# Logarithmic recovery after negative gate stress

Dear colleague,

The threshold shift left after a negative gate stress of duration $t_s$ and a zero-bias recovery of duration $t_r$ follows from a population of independent traps. The five problems below derive it, and the sixth applies it to a model trench SiC MOSFET with an n-type channel.

These premises hold throughout:

- The traps lie at the oxide–semiconductor interface. Each is neutral when empty and carries charge $+q$, with $q>0$, when it holds a hole.
- All traps are empty before the stress.
- At the stress bias a trap captures a hole with time constant $\tau$ and emits none. At zero bias it emits with the same $\tau$ and captures none.
- $\tau$ does not depend on the charge in the other traps.
- The threshold readout is too short to change any occupancy.

## Problem 1. One trap

**Find the probability $f$ that a trap with time constant $\tau$ is filled after stress $t_s$ and recovery $t_r$.**

**Solution.** During stress the empty fraction $1-f$ feeds capture:

$$\frac{df}{dt}=\frac{1-f}{\tau},\qquad f(0)=0\quad\Rightarrow\quad f(t_s)=1-e^{-t_s/\tau}.$$

During recovery $df/dt=-f/\tau$, so this value decays by the factor $e^{-t_r/\tau}$:

$$f(t_s,t_r)=\left(1-e^{-t_s/\tau}\right)e^{-t_r/\tau}=e^{-t_r/\tau}-e^{-(t_s+t_r)/\tau}.$$

The first factor is close to 1 when $\tau\ll t_s$, the second when $\tau\gg t_r$. For $t_r\ll t_s$, the traps that remain almost fully charged are therefore those with $t_r\ll\tau\ll t_s$.

## Problem 2. From trapped charge to threshold

**The filled traps hold charge $Q_t$ per area. Find the threshold shift for an oxide of capacitance $C_{ox}$ per area.**

**Solution.** Take the oxide as a planar layer with no other charge in it. Let $\phi_{ms}$ be the work-function term, $\psi_s$ the surface potential and $Q_s$ the semiconductor charge per area. Neutrality puts $-(Q_s+Q_t)$ on the gate, so

$$V_G=\phi_{ms}+\psi_s-\frac{Q_s+Q_t}{C_{ox}}.$$

Threshold is defined by fixed values of $\psi_s$ and $Q_s$. Subtracting the same equation with $Q_t=0$ gives

$$\Delta V_{th}=-\frac{Q_t}{C_{ox}}.$$

Trapped holes thus move the threshold to more negative gate voltage. I write $S=-\Delta V_{th}$ for the size of the shift.

## Problem 3. Traps spread uniformly in log time

**Let $D$ be the number of traps per area and per unit of $\ln\tau$, constant over all $\tau$. Find $S(t_s,t_r)$.**

**Solution.** The traps in an interval $d\ln\tau=d\tau/\tau$ contribute charge $qDf\,d\tau/\tau$ per area. With Problem 2,

$$S=K\int_0^\infty\left[e^{-t_r/\tau}-e^{-(t_s+t_r)/\tau}\right]\frac{d\tau}{\tau},\qquad K=\frac{qD}{C_{ox}}.$$

Substitute the rate $u=1/\tau$, for which $d\tau/\tau$ becomes $du/u$ once the limits are put in ascending order. The bracket divided by $u$ is itself an integral:

$$\frac{e^{-t_ru}-e^{-(t_s+t_r)u}}{u}=\int_{t_r}^{t_s+t_r}e^{-vu}\,dv.$$

The integrand is positive, so the order of integration may be exchanged. Since $\int_0^\infty e^{-vu}du=1/v$,

$$S=K\int_{t_r}^{t_s+t_r}\frac{dv}{v}=K\ln\left(1+\frac{t_s}{t_r}\right).$$

The two durations enter through their ratio, and $K$ carries the trap density and the oxide capacitance.

## Problem 4. A distribution with two ends

**Now let $D$ be constant between $\tau_1$ and $\tau_2$ and zero outside. Bound the relative error of the logarithm.**

**Solution.** The rate integral now runs from $1/\tau_2$ to $1/\tau_1$. The same exchange of order gives

$$S_w=K\int_{t_r}^{t_s+t_r}\frac{e^{-v/\tau_2}-e^{-v/\tau_1}}{v}\,dv.$$

Subtract this from the result of Problem 3:

$$S-S_w=K\int_{t_r}^{t_s+t_r}\frac{\left(1-e^{-v/\tau_2}\right)+e^{-v/\tau_1}}{v}\,dv.$$

Both terms in the numerator are positive, so the logarithm overestimates the shift. In the integration range the first term is at most $v/\tau_2\le(t_s+t_r)/\tau_2$, and the second is at most $e^{-t_r/\tau_1}$. The remaining integral of $1/v$ is the logarithm itself, hence

$$0<\frac{S-S_w}{S}\le\frac{t_s+t_r}{\tau_2}+e^{-t_r/\tau_1}.$$

The law therefore holds for $t_r\gg\tau_1$ and $t_s+t_r\ll\tau_2$. This is the precise meaning of times well inside the distribution.

## Problem 5. Reading a recovery curve

**Find the slope of $S$ against $\ln t_r$, its early and late forms, and the recovery time at which a chosen shift $S^*$ remains.**

**Solution.** Differentiation at fixed $t_s$ gives

$$\frac{dS}{d\ln t_r}=-K\,\frac{t_s}{t_s+t_r}.$$

For $t_r\ll t_s$ the slope tends to $-K$ and $S\approx K\ln(t_s/t_r)$, a straight line on a logarithmic time axis. At $t_r=t_s$ the slope has fallen to $-K/2$, and the remaining shift is $K\ln2$ for every stress duration in the range of Problem 4. For $t_r\gg t_s$ the expansion $\ln(1+x)\approx x$ gives $S\approx Kt_s/t_r$.

Solving the law for the recovery time gives

$$t_r^*=\frac{t_s}{e^{S^*/K}-1}.$$

This suggests a test on your data: curves taken at the same stress bias with different $t_s$ must coincide when plotted against $t_s/t_r$.

## Problem 6. The trench MOSFET at zero bias

**A model trench SiC MOSFET is stressed at negative gate bias for 1000 s and then held at zero bias. Find its threshold shift during recovery, and the time after which 10 mV of shift remains.**

**Solution.** I treat the sidewall oxide as planar and uniform, with these assumed parameters:

- oxide thickness: 50 nm
- relative permittivity of the oxide: 3.9
- trap density $D$: 10¹⁰ cm$^{-2}$ per unit of $\ln\tau$
- ends of the distribution: $\tau_1$ = 10⁻⁶ s and $\tau_2$ = 10⁷ s

With $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$, where $\varepsilon_r$ is the relative permittivity and $t_{ox}$ the thickness, Problem 3 gives

$$K=\frac{qD\,t_{ox}}{\varepsilon_r\varepsilon_0},$$

which is 23.2 mV. The law then yields:

| Recovery time $t_r$ | $\Delta V_{th}$ (mV) |
|---|---|
| 1 ms | −321 |
| 1 s | −160 |
| 1000 s | −16.1 |
| 10000 s | −2.21 |

Delaying the first reading from 1 ms to 1 s loses 50.0 percent of the shift present at the earlier time. A reported shift therefore determines $K$ only when $t_s$ and $t_r$ are reported with it.

How long does the recovery follow the straight line of the early form? The figure compares that form with the full law for $t_s$ = 1000 s and $K$ = 23.2 mV. The two coincide at short recovery times and separate as $t_r$ approaches $t_s$, where the straight line crosses zero while the full law bends and approaches zero gradually.

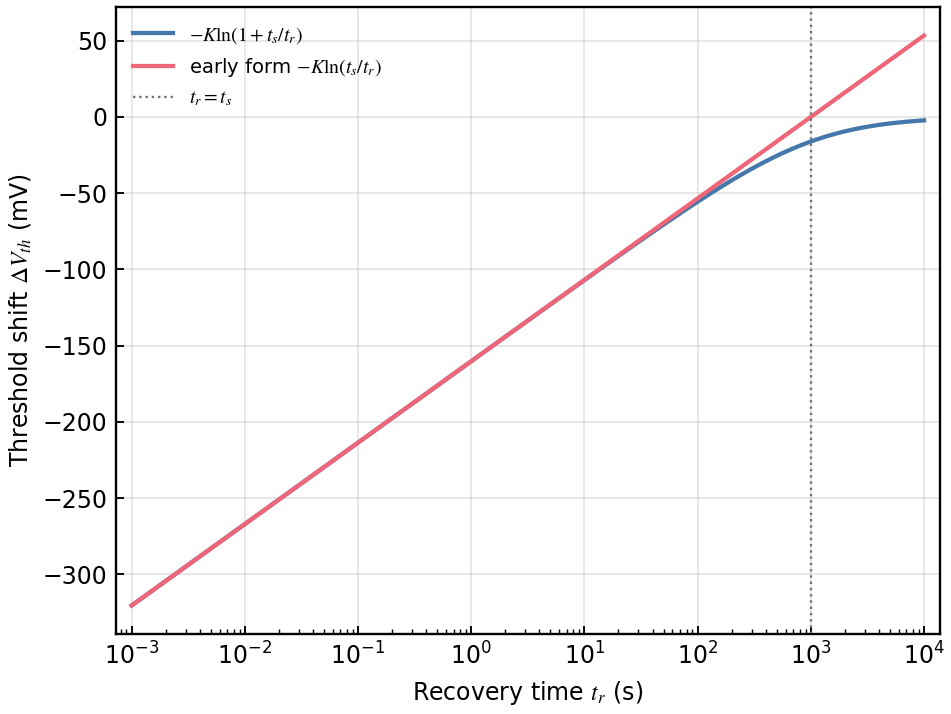

The formula of Problem 5 gives a recovery time of 1860 s for 10 mV to remain. This is longer than the stress itself, because $S^*$ is smaller than $K\ln2$, the shift left at $t_r=t_s$.

It remains to check the range. For all recovery times in the table, the bound of Problem 4 is at most 0.110 percent. Direct integration over the finite distribution at the longest time gives a relative deficit of 0.105 percent, which lies within the bound. For this model device the remaining shift is thus

$$\Delta V_{th}(t_s,t_r)=-K\ln\left(1+\frac{t_s}{t_r}\right),$$

with the relative accuracy just stated over the recovery times in the table.